# Two short formulas for one integral

When two atoms pass slowly, electrons that cross from one to the other carry momentum with them, and the relative motion loses energy. Firsov's model treats the electrons as a local Fermi gas in the Thomas–Fermi potential of a single atom holding both nuclear charges. For a straight path with impact parameter $p$, the loss is then an integral that needs a numerical solution for the potential. Two short formulas avoid that work: Firsov's fit, and the power law $p^{-5}$ that the integral approaches at large $p$. The figure divides each by the full integral for two tungsten atoms. All three losses are proportional to the speed $v$, so it cancels.

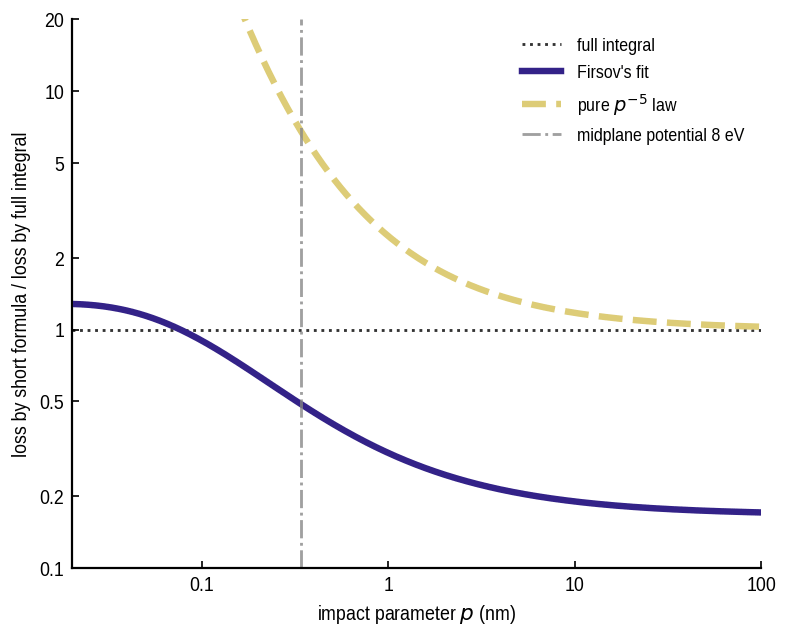

On this plot a correct formula lies on the dotted line. A curve that is level but off the line has the right exponent and the wrong coefficient.

The dark blue curve stays within about 30% of the integral to the left of 0.1 nm. At the far right it is almost level, at about one sixth. Could the fit be repaired there? In atomic units it reads

$$\varepsilon_{\rm fit}=\frac{0.35\,Z^{5/3}v}{(1+b\,s)^5},\qquad s=Z^{1/3}p,\quad b=0.16,$$

where $Z=148$ is the sum of the nuclear charges. For large $s$ the loss varies as $b^{-5}$, so raising it sixfold means dividing $b$ by $6^{1/5}=1.43$, which gives $b=0.112$. Now test the new value at $p=0.1$ nm, where $s=10$. The loss there grows by

$$\left(\frac{1+1.6}{1+1.12}\right)^5\approx2.8 .$$

The blue curve stood at 0.9 at this distance, so the repaired formula would give about 2.5 times the integral. With the head-on value 0.35 kept, a single constant $b$ cannot serve both ends.

The yellow curve has the correct coefficient, but it comes down to the line slowly. To find where it becomes the better choice, look for the distance at which the dotted line runs midway between the two curves. On a logarithmic axis this means equal factors of error, here about three each way.

That distance lies to the right of the grey line. The grey line marks where the potential midway between the nuclei, at closest approach, has dropped to 8 eV, roughly the binding energy of an outer tungsten electron. Beyond about this point the local Fermi gas loses its meaning, because the electron density of a real atom falls exponentially.

Each option therefore has its place:

- **Firsov's fit** suits quick estimates at small $p$.
- **The full integral** is worth its cost as the grey line is approached, where the fit gives only half the model's loss.
- **The power law** is best at the far right, as a check on a numerical solution of the model rather than as a prediction for tungsten.